# The MYEGA viscosity law: comments in the margin

**The result.** For a liquid with glass transition temperature $T_g$, fragility $m$ and high-temperature limit $A$,

$$\log_{10}\eta(T)=A+(12-A)\,\frac{T_g}{T}\,\exp\!\left[\left(\frac{m}{12-A}-1\right)\left(\frac{T_g}{T}-1\right)\right].$$

**Conventions.** $\log_{10}\eta$ means $\log_{10}(\eta/1\ \text{Pa s})$. $T_g$ is defined by $\eta(T_g)=10^{12}$ Pa s. Fragility is the slope

$$m=\left.\frac{d\log_{10}\eta}{d(T_g/T)}\right|_{T=T_g}.$$

The letter $k$ is Boltzmann's constant, and $\ln$ is the natural logarithm.

**Premises.**

1. The liquid has fixed composition and pressure and is in metastable equilibrium at each temperature considered, so that $\eta$ is a function of $T$.
2. Adam–Gibbs relation: $\eta=\eta_\infty\exp[B/(TS_c)]$, with positive constants $\eta_\infty$ and $B$. Here $S_c$ is the configurational entropy.
3. $S_c=S_\infty\exp(-H/kT)$, with constants $S_\infty>0$ and $H\ge 0$.

Each comment below starts from one line of the short argument and supplies the steps that the line skips.

---

## 1. On the Adam–Gibbs relation

> "Viscosity is controlled by $1/(TS_c)$."

*Why does entropy stand in the denominator?* Divide $N$ structural units into independent regions of $z$ units. Let a region be just large enough to rearrange, and let this require a fixed configurational entropy $s^*$ per region. Entropies of independent regions add, so

$$S_c=\frac{N}{z}\,s^*,\qquad z=\frac{Ns^*}{S_c}.$$

Less entropy in the liquid means larger regions. If the barrier is $\Delta\mu$ per unit, a region has the barrier $z\Delta\mu$, and its rearrangement rate is proportional to $\exp(-z\Delta\mu/kT)$. With $\eta$ inversely proportional to this rate and a temperature-independent prefactor,

$$\eta=\eta_\infty\exp\!\left(\frac{z\Delta\mu}{kT}\right)=\eta_\infty\exp\!\left(\frac{B}{TS_c}\right),\qquad B=\frac{Ns^*\Delta\mu}{k}.$$

Both $B$ and $TS_c$ are energies, so the exponent is a pure number.

## 2. On the exponential entropy

> "Let $S_c$ be proportional to $\exp(-H/kT)$."

*Which picture gives this form?* Let each structural constraint be intact or broken, with an energy difference $H$ and equal degeneracies. The broken fraction is

$$p=\frac{1}{1+e^{H/kT}}=\frac{e^{-H/kT}}{1+e^{-H/kT}}.$$

Let each broken constraint free a fixed number of configurations, so that $S_c\propto p$. For $e^{-H/kT}\ll1$ the denominator tends to 1 and premise 3 follows. At any temperature the exponential exceeds $p$ by the factor $1+e^{-H/kT}$.

*What does the sign of $H$ mean?* Differentiating premise 3 gives the configurational heat capacity

$$T\frac{dS_c}{dT}=S_c\,\frac{H}{kT}.$$

It is non-negative for $H\ge0$: heating does not remove configurations.

## 3. On the substitution

> "Insert the entropy and obtain a double exponential."

*Where does the sign change?* The entropy is in the denominator, and $1/e^{-H/kT}=e^{+H/kT}$. Hence

$$\ln\eta=\ln\eta_\infty+\frac{B}{S_\infty T}\,e^{H/kT}.$$

Division by $\ln 10$ gives

$$\log_{10}\eta=A+\frac{b}{T}\,e^{C/T},\qquad A=\log_{10}\eta_\infty,\quad b=\frac{B}{S_\infty\ln10},\quad C=\frac{H}{k}.$$

Both $b$ and $C$ are temperatures. Since $b>0$, the second term is positive at every finite $T>0$. Evaluated at $T_g$, this says $12-A>0$, so the later divisions by $12-A$ are allowed.

## 4. On the elimination of the constants

> "Express $b$ and $C$ through $T_g$ and $m$."

Set $x=T_g/T$, $c=C/T_g$ and $D=12-A$. The law becomes

$$\log_{10}\eta=A+\frac{b}{T_g}\,x\,e^{cx}.$$

*First condition.* At $x=1$ the left side is 12, so

$$\frac{b}{T_g}\,e^{c}=D,\qquad \frac{b}{T_g}=D\,e^{-c}.$$

Therefore

$$\log_{10}\eta=A+D\,x\,e^{c(x-1)}.$$

*Second condition.* The product rule gives

$$\frac{d\log_{10}\eta}{dx}=D\,(1+cx)\,e^{c(x-1)}.$$

At $x=1$ this is $m=D(1+c)$, and so

$$c=\frac{m}{D}-1=\frac{m}{12-A}-1.$$

Putting $c$, $D$ and $x$ back gives the stated result. For given $A$ and $T_g$, the two conditions fix $b$ and $C$ uniquely.

*Where does the $-1$ next to $m/(12-A)$ come from?* The slope has two sources. The factor $1/T$ in the Adam–Gibbs exponent contributes $D$, even at constant entropy. The change of entropy contributes $Dc$. Subtracting the first share from $m$ leaves the part due to entropy.

## 5. On the permitted fragilities

> "$A$, $T_g$ and $m$ are the three parameters."

*Are they free of each other?* Not entirely. The definition of $c$ gives

$$H=kT_g\left(\frac{m}{12-A}-1\right),$$

and $H\ge0$ requires $m\ge12-A$. At equality $S_c$ is constant, and the law reduces to the Arrhenius form $A+(12-A)T_g/T$.

*What does a larger $m$ do at fixed $A$ and $T_g$?* Differentiate with respect to $c$:

$$\frac{\partial\log_{10}\eta}{\partial c}=D\,x\,(x-1)\,e^{c(x-1)}.$$

This is negative for $T>T_g$ and positive for $T<T_g$. The more fragile liquid is thus the more fluid one above $T_g$ and the more viscous one below.

*How does the viscosity curve change shape as $m$ grows?* The plot shows the law against $T_g/T$ for three fragilities, the smallest equal to $12-A$, with $A$ held at an assumed −3. The straight Arrhenius line turns into an ever more strongly bent curve, while all three curves start from $A$ at $T_g/T=0$ and cross at $T_g$.

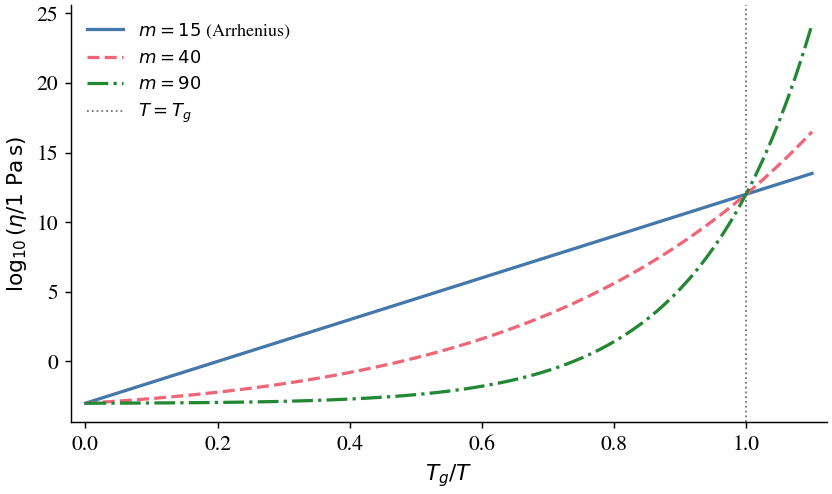

*May the slope at $T_g$ be extended as a straight line?* The second derivative is

$$\frac{d^2\log_{10}\eta}{dx^2}=D\,c\,(2+cx)\,e^{c(x-1)}.$$

For $c>0$ it is positive, so the curve lies above its tangent $12+m(x-1)$ everywhere except at $T_g$. The tangent reaches $12-m$ at $x=0$, whereas the law reaches $A$.

## 6. On the missing divergence

> "There is no divergence at finite temperature."

*Why not?* For every $T>0$ the variable $x$ is finite, and $x\,e^{c(x-1)}$ is then finite. In terms of entropy, $\exp(-H/kT)$ has no zero at $T>0$. As $T\to0$, $x\to\infty$ and $\eta\to\infty$; as $T\to\infty$, $x\to0$ and $\eta\to\eta_\infty$.

*Which premise decides this?* Replace premise 3 by $S_c=S_\infty(1-T_0/T)$, which vanishes at $T_0>0$. Then $TS_c=S_\infty(T-T_0)$, and the condition at $T_g$ gives the Vogel–Fulcher–Tammann form

$$\log_{10}\eta=A+D\,\frac{T_g-T_0}{T-T_0}.$$

Its slope with respect to $T_g/T$ at $T_g$ is $DT_g/(T_g-T_0)$. Equating this to $m=D(1+c)$ yields

$$T_0=T_g\,\frac{c}{1+c}.$$

The two laws now share $A$, $T_g$ and $m$, yet this one diverges at $T_0$. There the MYEGA law has $x=1+1/c$, so its exponential factor is $e^{1}$ and

$$\log_{10}\eta(T_0)=A+e\,(12-A)\left(1+\frac1c\right),$$

which is finite for $c>0$. The divergence therefore comes from the assumed zero of the entropy, not from the Adam–Gibbs relation.

## 7. On the activation energy

> "The fragility is an activation energy in disguise."

*What is the conversion?* Define the local activation energy of viscosity by $E=k\,d\ln\eta/d(1/T)$. Since $1/T=x/T_g$,

$$E(T)=kT_g\ln10\;D\,(1+cx)\,e^{c(x-1)},\qquad E(T_g)=m\,kT_g\ln10.$$

The factor $\ln10$ comes from the decadic logarithm in the definition of $m$. For $c>0$, $E$ falls on heating, towards $kT_g\ln10\;D\,e^{-c}$ as $T\to\infty$.

## 8. On reading the law from a calorimeter

> "Crystallisation peaks at different heating rates reveal the viscosity."

*Through which condition?* Four further premises define a model of the scan:

- The temperature rises at a constant rate $\Phi$, without thermal lag.
- The crystallised fraction $X$ obeys $dX/dt=r(T)(1-X)$.
- The rate constant is $r=\gamma/\eta$ with constant $\gamma$. Changes of the crystallisation driving force are thereby left out.
- The heat released is proportional to $dX/dt$.

At the peak the time derivative of $r(1-X)$ vanishes:

$$(1-X)\left(\Phi\frac{dr}{dT}-r^2\right)=0.$$

The factor $1-X$ is positive and drops out. From $r=\gamma/\eta$ follows $d\ln r/dT=E/(kT^2)$, so the peak temperature $T_p$ satisfies

$$\frac{\gamma}{\eta(T_p)}=\Phi\,\frac{E(T_p)}{kT_p^2}.$$

*Is there one such temperature?* The left side rises with $T$ from zero to $\gamma/\eta_\infty$. The right side falls from infinity to zero, because $E$ does not increase with $T$ when $c\ge0$. They cross once. Below the crossing the heat signal grows and above it the signal shrinks, so the crossing is a maximum, provided that the scan starts below it.

*Is the slope of a Kissinger plot equal to $E$?* A Kissinger plot shows $\ln(\Phi/T_p^2)$ against $1/T_p$. Define its local activation energy as

$$E_K=-k\,\frac{d\ln(\Phi/T_p^2)}{d(1/T_p)}.$$

The peak condition gives $\ln(\Phi/T_p^2)=\text{const}-\ln\eta-\ln E$. The term $\ln\eta$ contributes $E$ to $E_K$. The term $\ln E$ contributes

$$k\,\frac{d\ln E}{d(1/T_p)}=kT_g\left(c+\frac{c}{1+cx}\right).$$

With $H=kT_gc$,

$$E_K=E+H\,\frac{2+cx}{1+cx},\qquad x=\frac{T_g}{T_p}.$$

For $H>0$ the plot overstates $E$ by an amount between $H$ and $2H$. In the Arrhenius case $H=0$, and the two agree.

## 9. Numerical illustration: a model for ultrafast calorimetry of Ge₂Sb₂Te₅

Take a model phase-change liquid in the role of Ge₂Sb₂Te₅. Its parameters are assumed: $T_g=$ 380 K, $m=$ 90, $A=$ −3 and $\gamma=$ 5 kPa. The numbers below belong to this model, not to the compound.

The constants follow first:

- $D=12-A=$ 15
- $c=m/D-1=$ 5
- $H=kT_gc=$ 0.164 eV

Let one scan run at 50 K/s and an ultrafast one at 40000 K/s, both starting at $T_g$. Solving the peak condition for each rate, and then evaluating the viscosity law, $E$ and $E_K$ at the peak, gives:

| Quantity | Slow scan | Ultrafast scan |
|---|---|---|
| $T_p$ (K) | 450.1 | 505.8 |
| $\log_{10}\eta(T_p)$ | 2.81 | 0.250 |
| $E(T_p)$ (eV) | 2.71 | 1.55 |
| $E_K(T_p)$ (eV) | 2.90 | 1.75 |

The entropy premise can be checked against the two-state picture of comment 2. At the hotter peak the exponential exceeds the two-state fraction by the factor $1+e^{-cx}=$ 1.023.

A straight line through the two points of the Kissinger plot has the activation energy

$$E_{\text{line}}=-k\,\frac{\ln(\Phi_2/T_{p2}^2)-\ln(\Phi_1/T_{p1}^2)}{1/T_{p2}-1/T_{p1}},$$

which is 2.27 eV and lies between the two local values of $E_K$. At $T_g$, however, the viscosity law gives $E(T_g)=m\,kT_g\ln10=$ 6.79 eV. Inserting $E_{\text{line}}$ in place of $E(T_g)$ would return a fragility of 30.2, although the model liquid has $m=$ 90. In this model, the activation energy of the line therefore does not give the fragility at $T_g$.